# From polarisability to diamagnetism: a chain ending at H⁻

**Lecturer:** A weak electric field polarises an atom, and a weak magnetic field induces a diamagnetic moment in it. Both responses depend on how far the electrons sit from the nucleus, and we want to get the second from the first.

The conventions are these. Units are SI, $e>0$ is the elementary charge and $m$ the electron mass. The nucleus is fixed at the origin. The $N$ electrons obey the non-relativistic Hamiltonian
$$H=\sum_i \frac{\mathbf p_i^2}{2m}+V(\mathbf r_1,\dots,\mathbf r_N),$$
with $V$ a function of positions alone. The polarisability $\alpha$ is defined by the energy shift $-\tfrac12\alpha F^2$ in a static field $F$. The polarisability volume is $\alpha'=\alpha/(4\pi\varepsilon_0)$, and $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ is the Bohr radius.

## Problem 1. Which length does diamagnetism measure?

*Atoms at number density $n$ are in a ground state with zero orbital angular momentum and zero spin. Find their susceptibility $\chi$ to first order in $n$.*

**Lecturer:** Take $\mathbf B$ along $z$ and the vector potential $\mathbf A=\tfrac12\mathbf B\times\mathbf r$. The Hamiltonian gains a term linear in $B$, proportional to $L_z+2S_z$, and a quadratic term
$$\frac{e^2B^2}{8m}\sum_i(x_i^2+y_i^2).$$

**Student:** Why may I drop the linear term? It could still act in second order, and that is also proportional to $B^2$.

**Lecturer:** Second order needs matrix elements $\langle k|L_z+2S_z|0\rangle$. Both operators give zero when they act on a state with $L=S=0$, so every such element vanishes. To order $B^2$ the shift is therefore the mean of the quadratic term. Spherical symmetry gives $\langle x_i^2+y_i^2\rangle=\tfrac23\langle r_i^2\rangle$, hence
$$\Delta E=\frac{e^2B^2}{12m}\sum_i\langle r_i^2\rangle .$$
The moment per atom is $-\partial\Delta E/\partial B$. To first order in $n$ we may set $B=\mu_0H$, and so
$$\boxed{\chi=-\frac{\mu_0ne^2}{6m}\sum_i\langle r_i^2\rangle}$$

## Problem 2. A sum that knows only the number of electrons

*Let $D=\sum_i z_i$, $D_{k0}=\langle k|D|0\rangle$ and $\Delta_k=E_k-E_0$. Evaluate $\sum_k\Delta_k|D_{k0}|^2$, where the sum includes the continuum.*

**Student:** I would need all the excited states for that.

**Lecturer:** A double commutator replaces them. Since $V$ commutes with $D$, only the kinetic energy contributes:
$$[H,D]=-\frac{i\hbar}{m}\sum_i p_{z,i},\qquad [D,[H,D]]=\frac{N\hbar^2}{m}.$$
Now write the same double commutator out as $2DHD-D^2H-HD^2$. Take its mean in state 0 and insert a complete set of states:
$$\langle[D,[H,D]]\rangle=2\sum_k(E_k-E_0)|D_{k0}|^2 .$$
Comparing the two gives the Thomas–Reiche–Kuhn sum rule,
$$\boxed{\sum_k\Delta_k|D_{k0}|^2=\frac{N\hbar^2}{2m}}$$

**Student:** And the repulsion between the electrons?

**Lecturer:** It is part of $V$. It changes the individual terms and leaves the sum as it is.

## Problem 3. The bound

*For an atom whose ground state is an S state, with $\mathbf R=\sum_i\mathbf r_i$, find a lower bound on $\alpha'$ in terms of $\langle R^2\rangle$.*

**Lecturer:** The field adds $eFD$ to the Hamiltonian. Second-order perturbation theory gives the shift $-e^2F^2\sum_k|D_{k0}|^2/\Delta_k$, so
$$\alpha=2e^2\sum_{k\neq0}\frac{|D_{k0}|^2}{\Delta_k}.$$
We now have sums weighted with $\Delta_k$ and with $1/\Delta_k$. What is the sum with no weight?

**Student:** Completeness gives $\sum_k|D_{k0}|^2=\langle D^2\rangle$. In an S state that is $\langle R^2\rangle/3$, and $D_{00}=0$.

**Lecturer:** Good. Since state 0 is the ground state and $D$ connects it only to higher levels, $\Delta_k>0$ in every contributing term. Apply the Cauchy–Schwarz inequality to the sequences $\sqrt{\Delta_k}\,|D_{k0}|$ and $|D_{k0}|/\sqrt{\Delta_k}$:
$$\langle D^2\rangle^2\le\left(\sum_k\Delta_k|D_{k0}|^2\right)\left(\sum_k\frac{|D_{k0}|^2}{\Delta_k}\right)=\frac{N\hbar^2}{2m}\,\frac{\alpha}{2e^2}.$$
Solve for $\alpha$, divide by $4\pi\varepsilon_0$ and use $me^2/(4\pi\varepsilon_0\hbar^2)=1/a_0$:
$$\boxed{\alpha'\ge\frac{4\langle D^2\rangle^2}{Na_0}=\frac{4\langle R^2\rangle^2}{9Na_0}}$$

**Student:** Can equality occur at all?

**Lecturer:** It requires the two sequences to be proportional. That means one common $\Delta_k$ for all states with $D_{k0}\ne0$, which is a single excitation frequency. One electron in an isotropic harmonic well of frequency $\omega$ is such a case. There $\langle z^2\rangle=\hbar/(2m\omega)$, so the bound on $\alpha$ is $4me^2\langle z^2\rangle^2/\hbar^2=e^2/(m\omega^2)$. The static displacement $eF/(m\omega^2)$ gives the same polarisability.

## Problem 4. Hydrogen

*Compare the bound with the polarisability of the hydrogen ground state.*

**Lecturer:** Here $\psi_0\propto e^{-r/a_0}$, so $\langle r^2\rangle=3a_0^2$. With $N=1$ the bound is $4\cdot9a_0^4/(9a_0)=4a_0^3$.

**Student:** For the polarisability itself, do I have to sum over the bound states and the continuum?

**Lecturer:** You can solve one differential equation instead. Define $w=\sum_{k\ne0}|k\rangle z_{k0}/\Delta_k$. It satisfies $(H-E_0)w=z\psi_0$, and $\alpha=2e^2\langle z\psi_0|w\rangle$. Try $w=(m/\hbar^2)\,z\,f(r)\,\psi_0$. Because $\psi_0$ solves the field-free equation, the potential drops out and there remains
$$-\frac12\left(f''+\frac{4f'}{r}\right)-\frac{\psi_0'}{\psi_0}\left(f'+\frac fr\right)=1 .$$
For hydrogen $\psi_0'/\psi_0=-1/a_0$. Insert $f=a_0(a_0+r/2)$. The first term gives $-a_0/r$ and the second gives $1+a_0/r$, so the equation holds.

**Student:** Could I add something to $w$ and still satisfy the equation?

**Lecturer:** You could add a multiple of $\psi_0$, the one normalisable solution of $(H-E_0)w=0$. The definition of $w$ excludes $k=0$, and our $w$ is odd in $z$, so that multiple is zero. With $\langle r^3\rangle=\tfrac{15}{2}a_0^3$,
$$\alpha'=\frac23\left(a_0^{0}\langle r^2\rangle a_0+\frac{\langle r^3\rangle}{2}\right)=\frac23\left(3+\frac{15}{4}\right)a_0^3=\frac92a_0^3 .$$
The bound $4a_0^3$ lies below this by one ninth of the value.

## Problem 5. The Kirkwood–Vinti relation

*Turn the bound into an estimate of $\chi$ from $\alpha'$.*

**Student:** The bound contains $\langle R^2\rangle$, while Problem 1 needs $\sum_i\langle r_i^2\rangle$. Those are different quantities.

**Lecturer:** They differ by the cross terms:
$$\langle R^2\rangle=\sum_i\langle r_i^2\rangle+2\sum_{i<j}\langle\mathbf r_i\cdot\mathbf r_j\rangle .$$
The estimate makes two assumptions. The first drops the cross terms. The second replaces the inequality by an equality, which amounts to a single excitation frequency. Together they give
$$\sum_i\langle r_i^2\rangle\approx\frac32\sqrt{Na_0\alpha'},$$
and Problem 1 then yields
$$\boxed{\chi\approx-\frac{\mu_0ne^2}{4m}\sqrt{Na_0\alpha'}}$$

**Student:** Suppose the first assumption is true and the second is not. On which side do I err?

**Lecturer:** Problem 3 answers that. If the cross terms vanish, then $\sum_i\langle r_i^2\rangle\le\tfrac32\sqrt{Na_0\alpha'}$, so the estimate gives too large a diamagnetism or the right one. If the cross terms are negative, $\sum_i\langle r_i^2\rangle$ exceeds $\langle R^2\rangle$ and this argument no longer fixes the side.

**Student:** When do they vanish?

**Lecturer:** A product of one-electron s functions is enough. Then $\langle\mathbf r_i\cdot\mathbf r_j\rangle=\langle\mathbf r_i\rangle\cdot\langle\mathbf r_j\rangle=0$. We shall use such a product for H⁻, so that any failure there comes from the second assumption.

## Problem 6. One weakly bound electron

*An electron is bound with energy $\varepsilon_b=\hbar^2\kappa^2/(2m)$ by a well of zero range that acts on s waves alone. Find $\langle r^2\rangle$ and $\alpha'$, and compare with the one-electron bound.*

**Lecturer:** Outside the origin the electron is free, so the normalised bound state is
$$\psi_0=\sqrt{\frac{\kappa}{2\pi}}\,\frac{e^{-\kappa r}}{r},\qquad \langle r^2\rangle=2\kappa\int_0^\infty r^2e^{-2\kappa r}\,dr=\frac1{2\kappa^2}.$$

**Student:** The sum rule assumed an ordinary potential. May I use it for this well?

**Lecturer:** We can check it, because the whole spectrum is available. The operator $z$ takes an s state to p waves, and the well does not act on those. The final states are therefore free waves $\sqrt{2/\pi}\,k\,j_1(kr)Y_{10}$, normalised per unit $k$. The radial integral is
$$\int_0^\infty r^2j_1(kr)e^{-\kappa r}dr=\frac{2k}{(k^2+\kappa^2)^2}.$$
With $x=k/\kappa$ the excitation energies and strengths become
$$\Delta=\varepsilon_b(1+x^2),\qquad |z_{k0}|^2dk=\frac{1}{\kappa^2}\,\frac{16x^4}{3\pi(1+x^2)^4}\,dx .$$
Integrate over $x$ from 0 to infinity with the three weights:

| Sum | Result |
|---|---|
| $\sum\Delta\lvert z_{k0}\rvert^2$ | $\hbar^2/(2m)$ |
| $\sum\lvert z_{k0}\rvert^2$ | $1/(6\kappa^2)$ |
| $\sum\lvert z_{k0}\rvert^2/\Delta$ | $m/(8\hbar^2\kappa^4)$ |

The first line is the sum rule for $N=1$. The second is $\langle r^2\rangle/3$. The third, multiplied by $2e^2/(4\pi\varepsilon_0)$, gives
$$\boxed{\alpha'=\frac{1}{4\kappa^4a_0}}$$

**Student:** And the bound?

**Lecturer:** It is $4\langle r^2\rangle^2/(9a_0)=1/(9\kappa^4a_0)$. The polarisability exceeds it by the factor $9/4$, whatever the binding energy. In hydrogen the factor was $9/8$.

**Student:** So the size of the orbit is not to blame?

**Lecturer:** The size cancels in the ratio. What remains is the shape of the spectrum. The strength is spread over a continuum that starts at $\varepsilon_b$, and the weight $1/\Delta$ favours its lower part. Read backwards, the one-frequency estimate overstates $\langle r^2\rangle$ by the square root of $9/4$, which is $3/2$.

## Problem 7. The ion H⁻

*Build a two-electron model of H⁻ from Problems 4 and 6 and test the Kirkwood–Vinti estimate on it.*

**Lecturer:** The inner electron moves in the field of the proton, as in hydrogen. The outer electron moves in a zero-range well that stands for the neutral atom, with an assumed binding energy of 0.75 eV. The model Hamiltonian is the sum of these two one-electron Hamiltonians, and its ground state is the product of the two s functions. The total spin is set to zero, and the exchange symmetry of the wave function is left out.

**Student:** Then the results belong to the model.

**Lecturer:** Yes, and within it we know everything the estimate needs. The cross term vanishes. The operator $D=z_1+z_2$ excites one electron at a time, so the polarisabilities add. With $y=1/(2\kappa^2a_0^2)$, the outer $\langle r^2\rangle$ in units of $a_0^2$,
$$\sum_i\langle r_i^2\rangle=(3+y)\,a_0^2,\qquad \alpha'=\left(\frac92+y^2\right)a_0^3 .$$
The assumed binding energy gives $y=$ 9.07. Hence $\sum_i\langle r_i^2\rangle=$ 12.1 $a_0^2$ and $\alpha'=$ 86.8 $a_0^3$.

**Student:** Now I put $N=2$ and this $\alpha'$ into the estimate.

**Lecturer:** Do so, and take an ion density of 10¹⁷ m⁻³ for the susceptibility of the ions:

| Quantity | Model | Kirkwood–Vinti estimate |
|---|---|---|
| $\sum_i\langle r_i^2\rangle$ in $a_0^2$ | 12.1 | 19.8 |
| $\chi$ | −1.99 × 10⁻¹⁷ | −3.27 × 10⁻¹⁷ |

The estimate is too large by the factor
$$q=\frac{\tfrac32\sqrt{2a_0\alpha'}}{\sum_i\langle r_i^2\rangle}=\frac{3}{\sqrt2}\,\frac{\sqrt{9/2+y^2}}{3+y},$$
which is 1.64 here. The diamagnetism is overstated by more than half.

**Student:** The inequality for $\alpha'$ is still satisfied, I hope.

**Lecturer:** It is. From $\sum_i\langle r_i^2\rangle$ it demands at least 32.4 $a_0^3$, and the model's $\alpha'$ is $q^2=$ 2.68 times that. The inequality holds, and the equality put in its place does not.

**Student:** Problem 6 accounts for at most a factor $3/2$. Where does the rest come from?

**Lecturer:** From the two electrons having different frequencies. Define a mean excitation energy for each as $\sum\Delta|z_{k0}|^2/\sum|z_{k0}|^2$. The outer electron has $6\varepsilon_b=$ 4.50 eV. The inner one has $\hbar^2/(2ma_0^2)=$ 13.6 eV. Each holds half of the sum rule, yet the outer one supplies 94.8 % of the polarisability. A single frequency cannot describe both.

**Student:** Then give each electron its own frequency.

**Lecturer:** That means using the one-electron estimate twice:
$$\frac32\sqrt{a_0}\left(\sqrt{\alpha'_1}+\sqrt{\alpha'_2}\right),\qquad \alpha'_1=\frac92a_0^3,\quad \alpha'_2=y^2a_0^3 .$$
It gives 16.8 $a_0^2$, which is 1.39 times the model value. The rest of the excess is the spread of strength within each electron's own spectrum.

**Student:** Could I keep one frequency and set $N=1$, since the inner electron hardly responds?

**Lecturer:** The commutator in Problem 2 counts both electrons, so $N=1$ would break the sum rule for the ion. It divides the estimate by $\sqrt2$ and brings the ratio to 1.16 here. As the binding weakens, that ratio tends to $3/2$, so the change of $N$ does not cure the fault.

**Student:** And with the proper $N=2$, does weaker binding make matters worse?

**Lecturer:** Differentiate the square of the ratio:
$$\frac{d(q^2)}{dy}=\frac{27(2y-3)}{2(3+y)^3}.$$
This is positive for $y>3/2$, and our $y$ lies above that. As $\varepsilon_b$ falls, $y$ grows and $q$ rises towards
$$\boxed{q\to\frac{3}{\sqrt2}=\frac32\cdot\sqrt2\qquad(\varepsilon_b\to0)}$$
The factor $3/2$ comes from the outer electron's continuum. The factor $\sqrt2$ comes from counting the inner electron in $N$ while its share of $\alpha'$ tends to zero.

The rise of $q$ towards $3/\sqrt2$ with weakening binding is plotted against $\varepsilon_b$, with the inner electron kept as in hydrogen and the assumed 0.75 eV marked. The other two curves give the same ratio for the estimate with a separate frequency for each electron and for the one with $N=1$. Both of these approach $3/2$ at weak binding, while the estimate with one common frequency and $N=2$ climbs past that value.

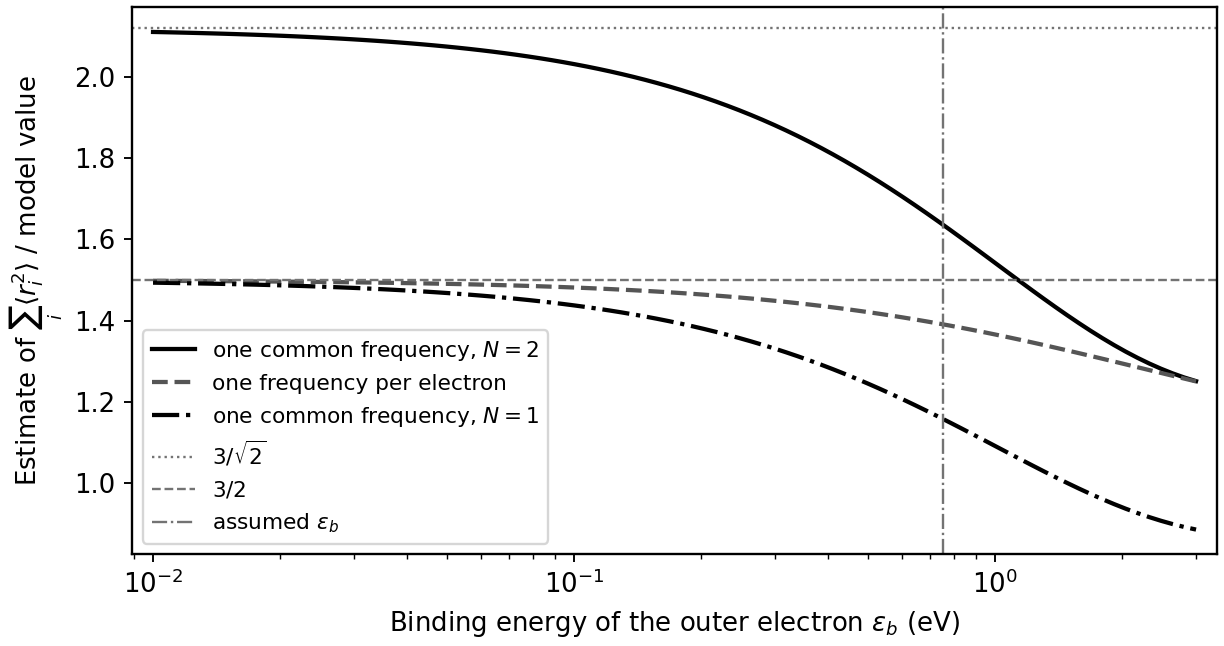

